Dear colleague,

When gold and indium react to AuIn₂ in a bond whose gap and outline are held fixed, any volume that the reaction removes has to appear as empty space or as strain. For a reaction $x\,A+y\,B\to A_xB_y$, with the compound called $C$, the fractional volume loss is

$$\varepsilon=1-\frac{v_C}{x\,v_A+y\,v_B}. \tag{1}$$

Here $v_A$ and $v_B$ are volumes per atom and $v_C$ is the volume per formula unit. Molar volumes give the same $\varepsilon$, because Avogadro's constant cancels. I count a loss as positive.

I will show you that $\varepsilon$ is the pore fraction of the reacted zone, first in a column of three sites and then for arbitrary amounts of material. After that I turn the result into film thicknesses, and use two springs to find when empty space costs less energy than strain.

### Premises and conventions

The result rests on four premises.

1. There are three phases, $A$, $B$ and $C$, each of fixed composition, and their volumes add. No other compound and no solution forms. All three volumes refer to the bonding temperature and to zero stress.
2. The cavity is closed: no atom enters or leaves it.
3. The cavity is rigid, so that its gap and outline do not change, and the reactants fill it completely at the start.
4. The phases remain free of stress, and $\varepsilon\ge 0$, so that the product fits into the cavity.

By *pore space* I mean every part of the cavity that none of the three phases occupies. By the *reacted zone* I mean the compound together with all the pore space, wherever the pores lie. Leftover reactants do not belong to it. I write $\phi$ for the pore fraction of the reacted zone and $\Phi$ for the pore fraction of the whole cavity.

For your bond, $A$ stands for Au, $B$ for In and $C$ for AuIn₂, so $x=1$ and $y=2$. In the model, $B$ is liquid at the bonding temperature, while $A$ and $C$ are solid. I assume the round volumes $v_A$ = 17 Å³, $v_B$ = 27 Å³ and $v_C$ = 69 Å³. These are model parameters, so every pore fraction, thickness and stress computed from them belongs to the model and is not a property of real Au–In bonds.

### Three sites in a rigid column

One formula unit of $AB_2$ needs three atoms, so the smallest system that can react has three sites. Take a rigid column of cross-section $s$. Represent each atom by a block that fills the cross-section and has that atom's volume. The blocks have lengths $\ell_A=v_A/s$ and $\ell_B=v_B/s$. Stack them in the order $B$, $A$, $B$ and close the column at both ends. By premise 3 its length is

$$L=\ell_A+2\ell_B=\frac{v_A+2v_B}{s}.$$

The model has two states. In the unreacted state the three blocks fill the column. In the reacted state they are replaced by one block of compound, of length $\ell_C=v_C/s$, while $L$ is unchanged.

Let the lower face of the compound block sit at height $z$, with $0\le z\le L-\ell_C$. There is then an empty interval of length $z$ below the block and one of length $L-\ell_C-z$ above it. Their sum is $L-\ell_C$, whatever $z$ is. No reactant is left, so the reacted zone is the whole column, and

$$\phi=\frac{z+(L-\ell_C-z)}{L}=1-\frac{\ell_C}{L}=1-\frac{v_C}{v_A+2v_B}. \tag{2}$$

This is Eq. (1) for $x=1$, $y=2$, obtained from the four premises with no approximation. Both the cross-section and the position of the block have dropped out. The model therefore fixes the amount of empty space and leaves its distribution open.

With the assumed volumes, the three blocks occupy 71 Å³ before the reaction and the compound occupies 69 Å³ afterwards. The empty volume is 2.0 Å³, and

$\phi=\varepsilon$ = 2.82 %.

Copies of the column, placed side by side or end to end, multiply the empty volume and the total volume by the same number. The fraction is thus the same for a stoichiometric bond of any size.

### A fourth site that does not react

To separate $\phi$ from $\Phi$, add a second $A$ block and lengthen the column by $\ell_A$ to hold it. This block has no $B$ left to react with, so it keeps its volume. The empty length is still $\ell_A+2\ell_B-\ell_C$, and the reacted zone still has the length $\ell_A+2\ell_B$. Hence $\phi=\varepsilon$ as before, but

$$\Phi=\frac{v_A+2v_B-v_C}{2v_A+2v_B}, \tag{3}$$

which is 2.27 % in the model. The spectator adds to the cavity and adds nothing to the pores. If you divide a measured pore volume by the volume of the whole joint, leftover metal included, you obtain $\Phi$, and that is smaller than the $\varepsilon$ of Eq. (1).

### The general statement

Now fill the cavity with $N_A$ atoms of $A$ and $N_B$ atoms of $B$, in any arrangement, and let $x$ and $y$ be arbitrary. The cavity has the volume

$$V=N_Av_A+N_Bv_B.$$

Let $\xi$ be the number of formula units that have formed. By premise 2, there remain $N_A-x\xi$ atoms of $A$ and $N_B-y\xi$ atoms of $B$. Neither number can be negative, so $\xi$ cannot exceed the smaller of $N_A/x$ and $N_B/y$. The pore volume is the cavity minus the three phases:

$$V_p=V-(N_A-x\xi)v_A-(N_B-y\xi)v_B-\xi v_C=\xi\,(D-v_C), \tag{4}$$

where $D=xv_A+yv_B$ is the reactant volume used per formula unit. The reacted zone has the volume

$$V_r=\xi v_C+V_p=\xi D.$$

It therefore equals the volume that the consumed reactants had before they reacted. For any $\xi>0$, division gives

$$\phi=\frac{V_p}{V_r}=1-\frac{v_C}{D}=\varepsilon,\qquad \Phi=\frac{V_p}{V}=f\,\varepsilon,\qquad f=\frac{\xi D}{V}. \tag{5}$$

The factor $f$ is the fraction of the initial volume that has reacted. Since $V-\xi D$ is the volume of the leftover reactants, $f\le1$, with equality when nothing is left over.

The two small models are special cases of Eq. (5), both with $x=1$, $y=2$ and $\xi=1$:

| Model | $N_A$ | $N_B$ | $f$ | $\phi$ (%) | $\Phi$ (%) |
|---|---|---|---|---|---|
| Three sites | 1 | 2 | 1 | 2.82 | 2.82 |
| Four sites | 2 | 2 | 0.807 | 2.82 | 2.27 |

Three sites suffice because $V_p$ and $V_r$ are both proportional to $\xi$. Their ratio is the same for the first formula unit as for the last. No rate law has entered, so $\phi=\varepsilon$ holds at every stage of the reaction, whichever species moves.

If you refer the pores to the solid compound alone, the ratio is different:

$$\frac{V_p}{\xi v_C}=\frac{\varepsilon}{1-\varepsilon}, \tag{6}$$

or 2.90 % in the model.

### The thin-film bond

Take flat films of total thicknesses $h_A$ and $h_B$ over a common area $S$, so that the gap is $H=h_A+h_B$. Let $q=\xi/S$ be the number of formula units per area. The reaction stops when one film is used up, at

$$q=\min\!\left(\frac{h_A}{v_A},\ \frac{h_B}{2v_B}\right).$$

Dividing each volume by $S$ gives the equivalent thicknesses of the compound, the reacted zone and the pore space:

$$h_C=q\,v_C,\qquad H_r=q\,(v_A+2v_B),\qquad \delta=H_r-h_C=\varepsilon H_r. \tag{7}$$

Both films run out together when $h_B/h_A=2v_B/v_A$, which is 3.18 in the model. For $h_B$ = 2 µm this requires $h_A$ = 0.630 µm. With less $A$, liquid remains at the end. With more, the liquid is consumed and solid $A$ remains. The table gives the final state for this $h_B$ and four values of $h_A$.

| $h_A$ (µm) | $A$ left (µm) | $B$ left (µm) | $h_C$ (µm) | $\delta$ (nm) | $\Phi$ (%) |
|---|---|---|---|---|---|
| 0.3 | 0 | 1.05 | 1.22 | 35.3 | 1.53 |
| 0.630 | 0 | 0 | 2.56 | 74.1 | 2.82 |
| 1 | 0.370 | 0 | 2.56 | 74.1 | 2.47 |
| 2 | 1.37 | 0 | 2.56 | 74.1 | 1.85 |

In every row $\phi=\delta/H_r$ is 2.82 %. The whole-cavity fraction $\Phi$ is largest at the stoichiometric ratio, where $f=1$. Once $B$ is the limiting reactant, additional $A$ lowers $\Phi$ but leaves the pore volume unchanged, because $\delta=h_B(v_A+2v_B-v_C)/(2v_B)$ does not contain $h_A$.

How far does $\Phi$ fall below $\varepsilon$ when the films are not matched? The plot shows both pore fractions in the final state as $h_A$ varies, with $h_B$ = 2 µm and the assumed volumes held fixed. While $\phi$ stays at 2.82 %, $\Phi$ rises to meet it only at $h_A$ = 0.630 µm, and is lowered by leftover liquid to the left of that point and by leftover $A$ to the right.

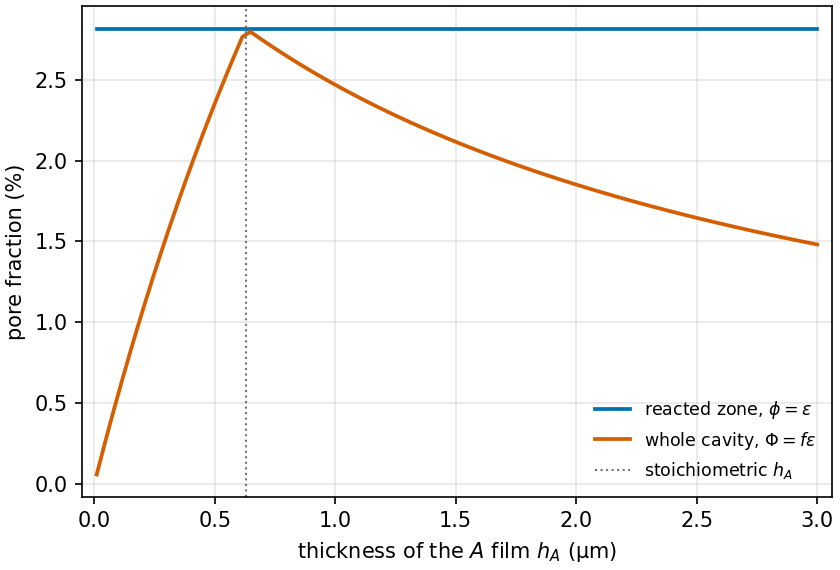

I will use the third row as the worked bond. It has a gap of 3 µm, a reacted zone of 2.63 µm and a pore volume per area of 74.1 nm.

### What a section through the bond shows

Let $a(z)$ be the fraction of the plane at height $z$, parallel to the films, that lies in pores. Adding up the slices gives

$$\delta=\int a(z)\,dz, \tag{8}$$

with the integral taken across the gap. The average of $a$ over the gap is thus $\delta/H=\Phi$, but a single plane need not show this value.

As an example, let all the pores be spheres of radius $r$, centred on one plane $z=0$, with $n$ spheres per area. Then $a(z)=n\pi(r^2-z^2)$ for $|z|\le r$, and Eq. (8) gives $\delta=4\pi nr^3/3$. The central plane has the pore coverage

$$a(0)=n\pi r^2=\frac{3\delta}{4r}. \tag{9}$$

For an assumed radius of 0.25 µm in the worked bond, the spheres can sit on a square grid of pitch $n^{-1/2}$ = 0.940 µm. This exceeds their diameter, so they do not overlap. They cover 22.2 % of the central plane, although they take up 2.47 % of the cavity. To compare your sections with Eq. (5), you therefore need the integral in Eq. (8).

### When the gap yields

Premise 3 can be relaxed within the same count. Keep the outline fixed and let the gap decrease by $d$, with $d\le\delta$. The amounts and volumes of the phases are unchanged, so the pore space and the reacted zone each lose the thickness $d$:

$$\phi=\frac{\delta-d}{H_r-d}. \tag{10}$$

At $d=0$ this is $\varepsilon$, and at $d=\delta$ it vanishes. In the worked bond, a closure of 50 nm leaves $\phi$ = 0.933 %. A closure of 74.1 nm, which is 2.47 % of the gap, removes the pore space altogether. The volume loss of the reaction is the same in all these cases, and the constraint decides how much of it becomes pores.

An incompletely filled cavity is covered by Eq. (10) with negative $d$. An initial empty volume $g$ per area adds to both the pore space and the reacted zone, so it acts as $d=-g$ and raises $\phi$ above $\varepsilon$.

### When the solid stretches

Premise 4 can be relaxed too. Return to the rigid, initially full cavity. If the compound has a volume strain $e$ and the other phases have none, it occupies $\xi v_C(1+e)$. The reacted zone keeps the volume $\xi D$, so

$$\phi=\varepsilon-(1-\varepsilon)\,e. \tag{11}$$

A strain $e=\varepsilon/(1-\varepsilon)$ would fill the cavity with no pores. Counting volumes cannot choose between this state and the porous one, so I compare their energies in a model with two springs and one contact.

Take the fully reacted bond as a layer of compound of stress-free thickness $h_C$ and a layer of leftover $A$ of stress-free thickness $h_R$. Each is attached to one of the rigid plates. I assume that both are linearly elastic and match the outline when free of stress, so that they strain along the normal alone. Their moduli for this uniaxial strain are $M_C$ and $M_A$. The contact between the layers is either closed or open. Opening it costs an energy $W$ per area, and an open contact transmits no force.

If the layers extend by $b_C$ and $b_R$ and the contact opens by $u\ge0$, the fixed gap requires

$$b_C+b_R+u=\delta.$$

The elastic energy per area is $M_Cb_C^2/(2h_C)+M_Ab_R^2/(2h_R)$. At fixed $u$ it is smallest when both layers carry the same stress, $\sigma=M_Cb_C/h_C=M_Ab_R/h_R$. Inserting this into the constraint gives

$$\sigma=\frac{\delta-u}{c},\qquad c=\frac{h_C}{M_C}+\frac{h_R}{M_A},$$

and the elastic energy becomes $(\delta-u)^2/(2c)$. The closed state has $u=0$. The open state has the energy $W+(\delta-u)^2/(2c)$, which is smallest at $u=\delta$. The two competing energies are therefore

$$U_{\rm closed}=\frac{\delta^2}{2c},\qquad U_{\rm open}=W. \tag{12}$$

In the open state the stress is zero and the empty thickness is the full $\delta$. That state satisfies premise 4 and has $\phi=\varepsilon$, whatever the moduli are. It is the state of lower energy when $\delta^2>2cW$.

For the leftover gold I assume a cubic crystal with [111] along the normal. A uniaxial strain $e_n$ along this direction has all its tensor components equal to $e_n/3$ in the cubic axes. The elastic energy density of a cubic crystal,

$$\tfrac12C_{11}\sum_i e_{ii}^2+C_{12}\sum_{i<j}e_{ii}e_{jj}+2C_{44}\sum_{i<j}e_{ij}^2,$$

then equals $\tfrac12M_Ae_n^2$, with

$$M_A=\frac{C_{11}+2C_{12}+4C_{44}}{3}.$$

The compiled room-temperature values for gold listed by Blaschke are $C_{11}$ = 192.44 GPa, $C_{12}$ = 162.98 GPa and $C_{44}$ = 42 GPa. They give $M_A$ = 229 GPa, which I assume to hold at the bonding temperature as well. For the compound and the contact I assume $M_C$ = 100 GPa and $W$ = 2 J/m².

In the worked bond, the closed state would carry a tensile stress of 2.73 GPa and store 101 J/m². That is 50 times the cost of opening, so the open state has the lower energy.

If all thicknesses are scaled by a common factor, both $\delta$ and $c$ scale by that factor. Then $U_{\rm closed}$ is proportional to the gap, while $W$ stays fixed. The two energies cross at the gap

$$H^*=H\,\frac{W}{U_{\rm closed}}=\frac{2cWH}{\delta^2},$$

which is 59 nm for the proportions of the worked bond. For a stoichiometric bond, $h_R=0$, $\delta=\varepsilon H$ and $c=(1-\varepsilon)H/M_C$, so

$$H^*=\frac{2(1-\varepsilon)W}{\varepsilon^2M_C}, \tag{13}$$

or 49 nm. In this model the lowest state of a bond thinner than $H^*$ is strained and free of pores. The lowest state of a thicker bond is free of stress and obeys Eq. (5).

### How well the volumes must be known

Equation (1) depends on the difference between $D$ and $v_C$, and in the model that difference is a few percent of either. Differentiating gives

$$d\varepsilon=(1-\varepsilon)\left(w_A\frac{dv_A}{v_A}+w_B\frac{dv_B}{v_B}-\frac{dv_C}{v_C}\right), \tag{14}$$

where $w_A=xv_A/D$ and $w_B=yv_B/D$ are the volume shares of the reactants. In the model they are 0.239 and 0.761.

An increase of 1 % in $v_C$ lowers $\varepsilon$ by 0.97 percentage points, which is 34 % of its value. If the three volumes have independent relative uncertainties of the same size $\eta$, Eq. (14) gives $\varepsilon$ the first-order uncertainty

$$(1-\varepsilon)\,\eta\,\sqrt{1+w_A^2+w_B^2}.$$

To predict $\varepsilon$ to 10 % of itself, you would need each volume to 0.23 %.

The sign is sensitive too. The loss vanishes at $v_B=(v_C-v_A)/2$ = 26 Å³, which is 3.7 % below the assumed value. For a smaller $v_B$ the reaction expands, and the stress-free product of a stoichiometric bond no longer fits into the cavity. You must therefore insert the volume of the state in which indium fills the cavity when the gap becomes fixed. In this model that is the liquid.

The common temperature in premise 1 enters in the same way. The compiled linear expansion coefficient of gold is $\alpha$ = 14.2 ppm/K at $T_0$ = 293 K (Kaye and Laby). Assume that it is constant up to a bonding temperature $T$ = 473 K. The volume per atom at $T_0$ is then $v_A\exp[-3\alpha(T-T_0)]$, smaller than $v_A$ by 0.76 %. Inserting this cold volume in Eq. (1), with the other two unchanged, would give 2.64 % in place of 2.82 %.

You can also obtain $\varepsilon$ without knowing the three volumes. Let $\delta_{\rm obs}$ be the pore volume per area that you find from Eq. (8), and $h_C$ the volume of compound per area, both referred to the bonding temperature. For a closed cavity of fixed outline, with stress-free phases and a gap closure $d\le\delta$, Eqs. (6) and (10) give

$$\delta_{\rm obs}=\frac{\varepsilon}{1-\varepsilon}\,h_C-d. \tag{15}$$

Bonds with different amounts of compound and the same $d$ thus lie on a straight line. Its intercept is $-d$, and its slope $p$, equal to 0.0290 in the model, gives the fractional volume loss as $\varepsilon=p/(1+p)$.